# Fit weights and the Eckart frame in quaternion superposition

The best-fit rotation between two structures satisfies the rotational Eckart condition under one assumption: **the fit weights are proportional to the atomic masses**. Other weights can turn the fitted frame away from the Eckart frame.

## The eigenvalue problem

Let $\mathbf x_k$ be the reference positions and $\mathbf y_k$ the displaced ones, each set centred on its centroid with weights $w_k>0$. We minimise over active rotations $R\in SO(3)$

$$F=\sum_k w_k|\mathbf y_k-R\mathbf x_k|^2=\sum_k w_k\left(|\mathbf x_k|^2+|\mathbf y_k|^2\right)-2\operatorname{tr}(RM),\qquad M=\sum_k w_k\mathbf x_k\mathbf y_k^T.$$

The unit quaternion $q=(q_0,\mathbf v)=(\cos\frac\theta2,\ \mathbf n\sin\frac\theta2)$ describes a right-handed rotation by $\theta$ about $\mathbf n$:

$$R\mathbf x=(q_0^2-|\mathbf v|^2)\,\mathbf x+2(\mathbf v\cdot\mathbf x)\,\mathbf v+2q_0\,\mathbf v\times\mathbf x.$$

Substitution gives $\mathrm{tr}(RM)=q^TNq$, with

$$N=\begin{pmatrix}\mathrm{tr}\,M&\mathbf g^T\\ \mathbf g&M+M^T-(\mathrm{tr}\,M)I\end{pmatrix},\qquad \mathbf g=\sum_k w_k\,\mathbf x_k\times\mathbf y_k.$$

$N$ is symmetric and traceless, and the best $q$ is the eigenvector of its largest eigenvalue.

Let $s_1\ge s_2\ge s_3$ be the singular values of $M$ and $\sigma=\mathrm{sign}\det M$. Rotating the two sets separately acts orthogonally on $q$ and can bring $M$ to $\mathrm{diag}(s_1,s_2,\sigma s_3)$. Then $N$ is diagonal, with

$$\lambda_{\max}=s_1+s_2+\sigma s_3$$

and a gap $2(s_2+\sigma s_3)$ to the next eigenvalue. We take this gap to be positive, so that $R$ is unique.

## Where the assumption enters

No step so far involves masses. In the fitted frame, with coordinates $\mathbf y_k'=R^T\mathbf y_k$, the optimal quaternion is $(1,\mathbf 0)$. For it to be an eigenvector, the off-diagonal block of $N$ must vanish:

$$\sum_k w_k\,\mathbf x_k\times\mathbf y_k'=0.$$

The rotational Eckart condition, in centre-of-mass coordinates, is

$$\mathbf E\equiv\sum_k m_k\,\mathbf x_k\times(\mathbf y_k'-\mathbf x_k)=\sum_k m_k\,\mathbf x_k\times\mathbf y_k'=0.$$

The assumption $w_k\propto m_k$ makes the centroids the centres of mass and makes these two equations the same.

## The first correction

A common factor in the weights leaves $R$ unchanged, so write $w_k=m_k+\delta w_k$. From here on, $\mathbf x_k$ and $\mathbf y_k$ are centre-of-mass coordinates already aligned by the mass-weighted fit, so $S=\sum_k m_k\mathbf x_k\mathbf y_k^T$ is symmetric. Recentring on the new centroids gives

$$M=S+\sum_k\delta w_k\,\mathbf x_k\mathbf y_k^T-\frac{\left(\sum_k\delta w_k\mathbf x_k\right)\left(\sum_l\delta w_l\mathbf y_l\right)^T}{\sum_k w_k}.\tag{1}$$

The last term is of second order. The unperturbed $N$ is block diagonal, with blocks $\mathrm{tr}\,S$ and $2S-(\mathrm{tr}\,S)I$. Put $q\approx(1,\boldsymbol\theta/2)$, where $\boldsymbol\theta=\theta\mathbf n$. To first order, the lower three rows of $Nq=\lambda q$ read

$$\delta\mathbf g+\tfrac12\left[2S-(\mathrm{tr}\,S)I\right]\boldsymbol\theta=\tfrac12(\mathrm{tr}\,S)\,\boldsymbol\theta,\qquad \delta\mathbf g=\sum_k\delta w_k\,\mathbf x_k\times\mathbf y_k.$$

The fitted frame therefore turns by

$$\boxed{\boldsymbol\theta^{(1)}=K^{-1}\delta\mathbf g,\qquad K=(\mathrm{tr}\,S)I-S.}\tag{2}$$

The eigenvalues of $K$ are half the distances from the unperturbed $\lambda_{\max}$ to the other three eigenvalues, so $K$ is invertible. The expansion requires the change in $N$ to be small compared with the smallest of these distances.

Inserting $\mathbf y_k'\approx\mathbf y_k-\boldsymbol\theta\times\mathbf y_k$ gives the Eckart residual $\mathbf E\approx-K\boldsymbol\theta^{(1)}=-\delta\mathbf g$. Since $\mathrm{tr}(RS)=\mathrm{tr}\,S-2\mathbf v^TK\mathbf v$, the mass-weighted misfit, with the centres of mass kept together, rises by

$$\Delta F=4\mathbf v^TK\mathbf v\approx\boldsymbol\theta^TK\boldsymbol\theta.$$

The residual is thus of first order in $\delta w_k$, and the extra misfit is of second order.

## Umbrella-displaced NH₃

Take Cartesian axes $\mathbf e_1,\mathbf e_2,\mathbf e_3$. The planar reference has nitrogen at the origin and hydrogens at $r\mathbf u_k$, where three unit vectors $\mathbf u_k$ are equally spaced in the $\mathbf e_1\mathbf e_2$ plane and $\mathbf u_1=\mathbf e_1$. Bend each bond out of the plane by $\beta$, with $0<\beta<\pi/2$, at fixed length:

$$\mathbf y_k=r\cos\beta\,\mathbf u_k-\mu r\sin\beta\,\mathbf e_3,\qquad \mathbf y_{\rm N}=(1-\mu)\,r\sin\beta\,\mathbf e_3,\qquad \mu=\frac{m_{\rm N}}{m_{\rm N}+3m_{\rm H}}.$$

Then

$$S=s\,\mathrm{diag}(1,1,0),\qquad K=s\,\mathrm{diag}(1,1,2),\qquad s=\tfrac32m_{\rm H}r^2\cos\beta.$$

Although $\det S=0$, the gap is positive because $s_2=s>0$. The mass-weighted fit gives $R=I$ throughout this range of $\beta$, with misfit

$$F_0=3m_{\rm H}r^2\left[(1-\cos\beta)^2+\mu\sin^2\beta\right].$$

**Equal hydrogen weights.** Whatever the nitrogen weight, $M$ remains a positive multiple of $S$, and the correction vanishes to all orders. This includes the unweighted fit.

**One hydrogen reweighted.** Let $w_1=m_{\rm H}(1+\varepsilon)$ with $\varepsilon>-1$, and keep the masses as the other weights. Then $\delta\mathbf g=\varepsilon\mu m_{\rm H}r^2\sin\beta\,\mathbf e_2$, and Eq. (2) gives a tilt about $\mathbf e_2$ of

$$\theta^{(1)}=\tfrac23\,\varepsilon\mu\tan\beta.$$

This case also has a closed form. Equation (1) becomes $M=S+\tilde\varepsilon\,m_{\rm H}\mathbf x_1\mathbf y_1^T$, with $\tilde\varepsilon=\varepsilon/[1+\varepsilon(1-\mu)/3]$. A rotation about $\mathbf e_2$ gives

$$\mathrm{tr}(RM)=M_{22}+M_{11}\cos\theta-M_{13}\sin\theta.$$

Its maximum, $M_{22}+(M_{11}^2+M_{13}^2)^{1/2}$, equals $s_1+s_2$ because the two nonzero rows of $M$ are orthogonal. It is therefore the global maximum, and it lies at

$$\tan\theta=-\frac{M_{13}}{M_{11}}=\frac{\theta^{(1)}}{1+(1-\mu/3)\,\varepsilon}.\tag{3}$$

At this angle $\mathbf E=-s\sin\theta\,\mathbf e_2$ and $\Delta F=2(1-\cos\theta)\,s$.

## Size of the correction

Take $m_{\rm H}$ = 1.008 amu and $m_{\rm N}$ = 14.003 amu, with an assumed model geometry of $r$ = 1.0 Å and $\beta$ = 20°. Then $\mu$ = 0.822, $s$ = 1.42 amu Å² and $F_0$ = 0.302 amu Å².

| $\varepsilon$ | $\theta^{(1)}$ (degrees) | $\theta$ from Eq. (3) (degrees) | $\lVert\mathbf E\rVert$ (amu Å²) | $\Delta F/F_0$ |
|---|---|---|---|---|
| 0.01 | 0.1143 | 0.1135 | 0.00281 | 1.85 × 10⁻⁵ |
| 0.1 | 1.143 | 1.066 | 0.0264 | 0.00163 |
| 1 | 11.43 | 6.596 | 0.163 | 0.0623 |

At $\varepsilon$ = 0.1, the model's frame tilts by 1.07° while its misfit rises by 0.16%. The first-order formula overestimates this tilt by 7.3%, and the tilt at $\varepsilon$ = 1 by 73%.

The reweighting $\varepsilon$ is varied in the figure, which compares the exact tilt of Eq. (3) with $\theta^{(1)}$ at fixed $\beta$ = 20° and $\mu$ = 0.822. The two curves touch at $\varepsilon=0$, where the fit gives the Eckart frame; the first-order line overestimates the size of the tilt for $\varepsilon>0$ and underestimates it for $\varepsilon<0$. As $\varepsilon$ grows, the line rises without bound, while the exact tilt slowly approaches 15.4°.

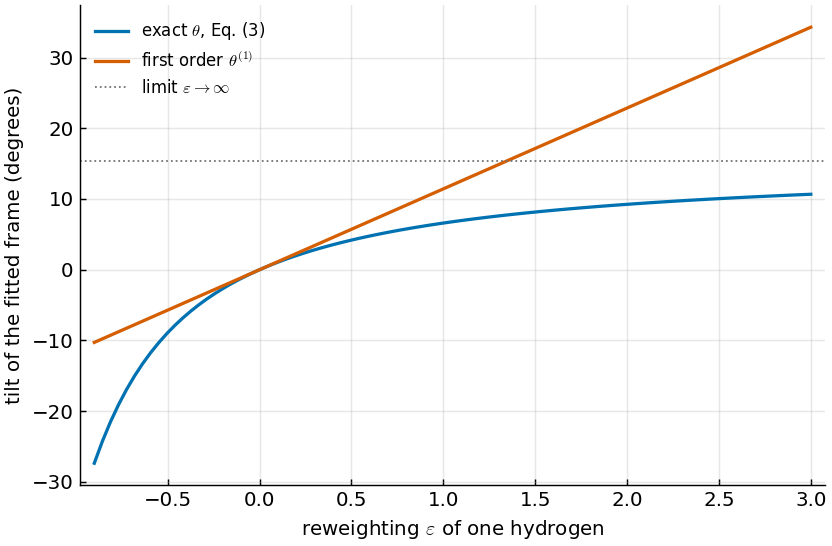

The tilt depends on $\beta$, so no fixed rotation removes it. A pure umbrella motion leaves the Eckart frame at rest but turns the reweighted frame, to first order in $\varepsilon$, at the rate $d\theta^{(1)}/d\beta=\tfrac23\varepsilon\mu/\cos^2\beta$. At $\varepsilon$ = 0.1 and the model geometry, this first-order estimate is 0.0621 degrees of apparent rotation per degree of bending.